Atomic layer deposition narrows a blind hole cycle by cycle, and each cycle needs enough precursor exposure, pressure times time, to fill the wall down to the bottom. The figure adds up these minimum exposures for two holes of different depth $L$, both starting 100 nm wide. The model behind it treats the precursor as point molecules that collide only with the walls and stick wherever the wall still has room. The depth is held fixed while the film grows.

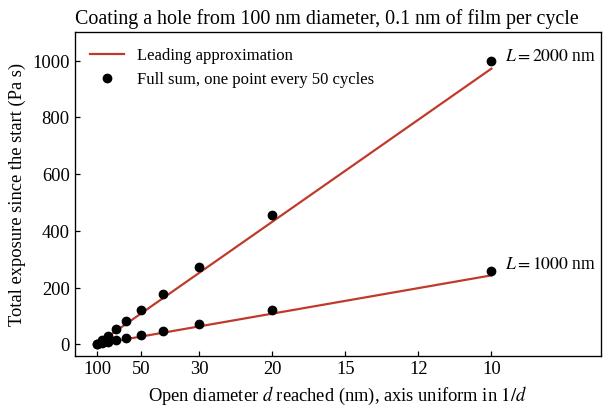

**Question.** Take the total exposure that brings the 1000 nm deep hole down to an open diameter of 10 nm. Spend the same total on a hole 3000 nm deep, also 100 nm wide at the start, with the same precursor, temperature and film growth. Each cycle again gets just the exposure it needs. At roughly what open diameter does the exposure run out?

- **A.** 25 nm
- **B.** 50 nm
- **C.** 75 nm
- **D.** 90 nm

**Answer: B.**

Two features of the figure are enough. First, the red lines are straight on an axis uniform in $1/d$, so the exposure spent is proportional to the distance travelled along that axis from the 100 nm mark. Second, comparing the two holes at the same diameter gives the effect of depth: doubling $L$ multiplies the exposure by nearly four. Together,

$$E \propto L^2\left(\frac{1}{d}-\frac{1}{100\ \text{nm}}\right).$$

Both factors come from the supply of molecules. The wall needs a number proportional to $Ld$. The mouth collects them in proportion to $d^2$, and only a fraction proportional to $d/L$ gets through to the far end. One cycle therefore costs an exposure proportional to $(L/d)^2$, and adding up $1/d^2$ while $d$ shrinks in equal steps gives the difference in $1/d$.

Tripling the depth makes every step along the axis nine times as expensive. The same exposure then covers one ninth of the distance between the marks for 100 and 10 nm:

$$\frac{1}{d}=0.01+\frac{0.10-0.01}{9}=0.02\ \text{nm}^{-1},\qquad d=50\ \text{nm}.$$

Now count the black points, which are 50 cycles apart. Reaching 10 nm takes 450 cycles; reaching 50 nm takes 250. The deeper hole gets through more than half as many cycles on the same exposure, although each cycle at a given diameter costs nine times as much. It is spared the narrow diameters, where most of the exposure goes.

The points lie somewhat above the lines because the full sum also contains smaller terms, mainly one proportional to $L/d$. These do not move the answer: for the 3000 nm hole, the full sum down to 50 nm comes to the same height as the last point of the lower series.

**Why the others fail**

**A. 25 nm** follows if exposure grows only in proportion to $L$, so that a third of the axis distance is covered. That accounts for the larger wall but leaves out the poorer transmission of a longer tube. The figure rules it out directly: go horizontally from the last lower point to the upper series. Even the 2000 nm hole has only come down to about 30 nm at that exposure, and a deeper one cannot be narrower.

**C. 75 nm** follows from $L^3$, which covers one twenty-seventh of the distance. A third factor of $L$ might seem to come from the number of cycles, but that number is set by the change in diameter and the film added per cycle, not by the depth. With a cubic law, the upper series would stand eight times as high as the lower one at each diameter.

**D. 90 nm** uses the correct factor of nine but applies it to the diameter itself: one ninth of the 90 nm lost is 10 nm. This would require every nanometre of narrowing to cost the same. Successive points do mark equal losses of diameter, yet their vertical spacing keeps growing, and in both series the last 50 cycles cost more than all the earlier ones together.